INFERRING THE RF FIELD AND SYNCHRONOUS PHASE FROM A LINAC BUCKET

The energy half-height of a radio-frequency bucket depends on both the accelerating field and the synchronous phase. Combined with the energy gain per metre, it determines both.

PROBLEM

A P++ beam has kinetic energy W = 600 keV at the reference point of a model linac section. The ion mass is m = 30.97 amu, its charge is q = 2e, and the radio frequency is f = 13.56 MHz. These inputs are taken as exact.

The following values were made up for this exercise and rounded like data. They represent a tracking calculation with the model equations below.

• ΔE = 18.2 ± 0.2 keV: largest energy offset, of either sign, at which an ion launched at the synchronous phase stays in the bucket.
• G = 14.1 ± 0.2 keV/m: energy gain per length of the synchronous ion.
• Φ = 138° ± 1°: full range of launch phases that stay in the bucket at zero energy offset.

The ± values are independent standard uncertainties. Infer the synchronous phase φ_s and the effective field E0T from ΔE and G, and keep Φ for a check.

CONVENTIONS AND MODEL

E0 is the amplitude of the axial field averaged along the section, and T is the transit-time factor. Phase φ is zero at maximum energy gain and increases for later arrival. The mean energy gain per length is qE0T cos φ. The synchronous phase satisfies −π/2 < φ_s < 0, so write ψ = −φ_s, with 0 < ψ < π/2.

The motion is nonrelativistic:

β = √(2W/mc²), λ = c/f, L = βλ.

Here L = 14.3 cm is the distance travelled in one rf period. Let u be an ion's energy minus that of the synchronous ion. The model replaces separate gaps by their mean action, keeps terms linear in u/W in the phase slip, and freezes W and L at the reference point.

An ion's phase advances by 2πf/v per length. Since v is proportional to the square root of energy, a small energy excess u changes this rate by −πu/(LW). Therefore

du/ds = qE0T (cos φ − cos φ_s)
dφ/ds = −πu/(LW),

where φ_s is constant because the section is matched to the synchronous ion.

FROM THE EQUATIONS TO THE BUCKET HEIGHT

Multiply the first equation by πu/(LW) and use the second to replace πu/(LW) by −dφ/ds on the right. Integration gives the invariant

H = πu²/(2LW) + qE0T (sin φ − φ cos φ_s).

Its phase-dependent part has a minimum at φ = −ψ and a maximum at φ = +ψ. The separatrix passes through the maximum with u = 0. Equating H there to H at φ = −ψ, where |u| = ΔE, gives

πΔE²/(2LW) = 2qE0T (sin ψ − ψ cos ψ).

Thus

ΔE² = (4/π) qE0T L W (sin ψ − ψ cos ψ).

Since 2W = β²mc², the same result in terms of φ_s is

ΔE = √[(2/π) qE0T λβ³mc² (φ_s cos φ_s − sin φ_s)].

This is the half-height; the full energy opening at φ_s is 2ΔE.

INVERSION

The synchronous ion gives G = qE0T cos ψ. Substitution for qE0T leaves one equation for the phase:

tan ψ − ψ = K, with K = πΔE²/(4GLW).

The left side rises from zero without bound as ψ goes from 0 to π/2, because its derivative is tan²ψ. Each positive K therefore gives one phase. The field follows from

E0T = G/(q cos ψ).

The data give K = 0.2157. Solving for ψ and then for the field gives

φ_s = -45.1°
E0T = 9.98 kV/m.

Both ΔE and G contain E0 and T as a product, so these data do not separate the two factors.

The two curves cross once, at φ_s = -45.1° and E0T = 9.98 kV/m. They show the effective field required at each synchronous phase by ΔE = 18.2 keV and by G = 14.1 keV/m separately, with the ion, W = 600 keV and f = 13.56 MHz held fixed. As φ_s moves towards zero, the field required by ΔE rises while that required by G falls, so the two readings together fix both unknowns.

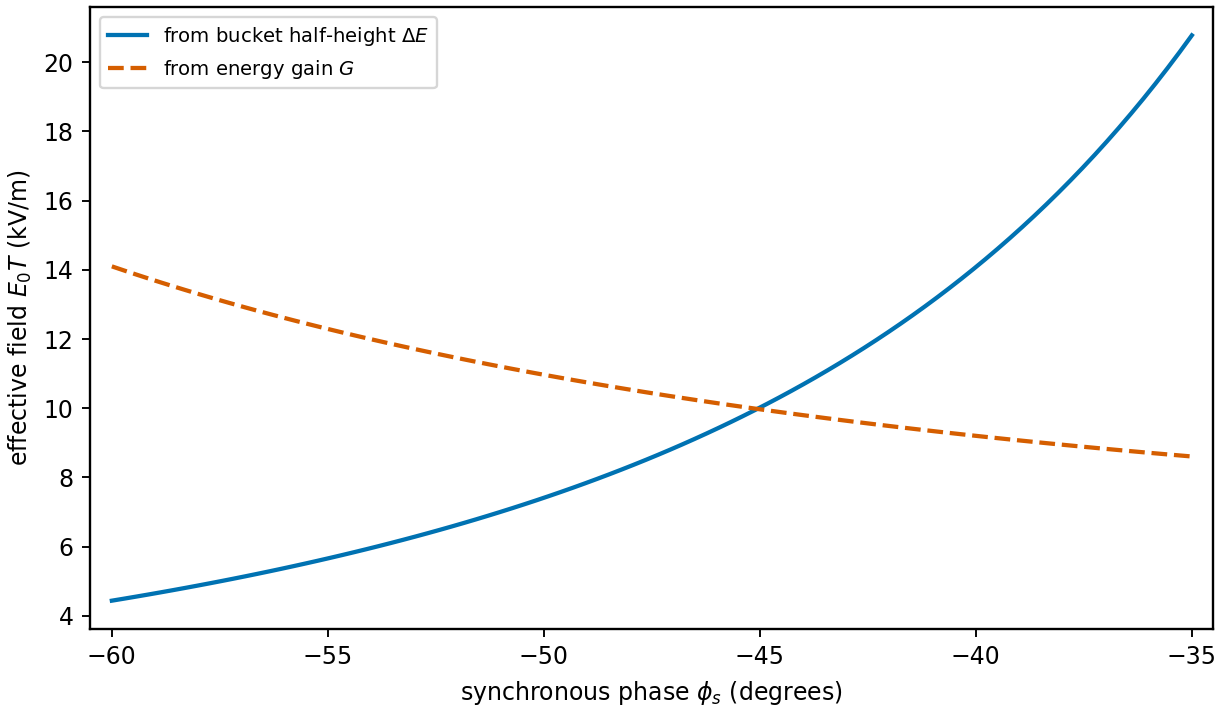

HOW THE DATA ERRORS CARRY THROUGH

Let x = δ(ΔE)/ΔE and y = δG/G be small relative errors. From the definition of K,

δK/K = 2x − y.

Differentiating tan ψ − ψ = K gives

δψ = (K/tan²ψ)(2x − y).

For the field, differentiate ln(E0T) = ln G − ln q − ln cos ψ:

δ(E0T)/(E0T) = y + tan ψ δψ.

Insert δψ and define a = K/tan ψ = 1 − ψ/tan ψ. Then

δ(E0T)/(E0T) = 2a x + (1 − a) y.

For independent errors with relative standard uncertainties σx and σy,

σ(ψ) = (K/tan²ψ) √(4σx² + σy²)
σ(E0T)/(E0T) = √[4a²σx² + (1 − a)²σy²].

Here σx = 1.1%, σy = 1.4% and a = 0.215. The inferred parameters are

φ_s = -45.1° ± 0.3°
E0T = 9.98 ± 0.12 kV/m.

Do not combine the errors of G and ψ as if they were independent in the formula for E0T. A high reading of G raises the numerator but lowers the inferred ψ, and the two effects partly cancel. Ignoring this link would give a relative field uncertainty of 1.5% instead of 1.2%.

CHECK WITH THE PHASE WIDTH

At u = 0 the separatrix has its upper end at φ = +ψ. Call its lower end φ = −χ, with χ > ψ. Equal values of H at the two ends require

(ψ + χ) cos ψ = sin ψ + sin χ.

The predicted width is Φ = ψ + χ, which depends on the phase but not on the field. Differentiating the endpoint condition gives

dΦ/dψ = 1 + Φ sin ψ/(cos ψ − cos χ),

with angles in radians. The inferred phase predicts

Φ = 138.4° ± 1.0°.

The reserved reading is 138° ± 1°. The difference is smaller than the combined standard uncertainty, so the third value agrees with the two-parameter model.

CHECK OF SLOW ACCELERATION

Linearising the two equations of motion about φ_s gives oscillations with wavenumber

k = √[πG tan ψ/(LW)].

The synchronous energy rises by the fraction G/(kW) = 3.3% per radian of this oscillation. The bucket half-height is 3.0% of W. Both ratios are below 5%, which is the sense in which acceleration is slow and the energy offset small here.

ANSWER

The section runs at φ_s = -45.1° ± 0.3° with E0T = 9.98 ± 0.12 kV/m. The phase setpoint used to make the exercise, −45°, lies within one standard uncertainty of the inferred value.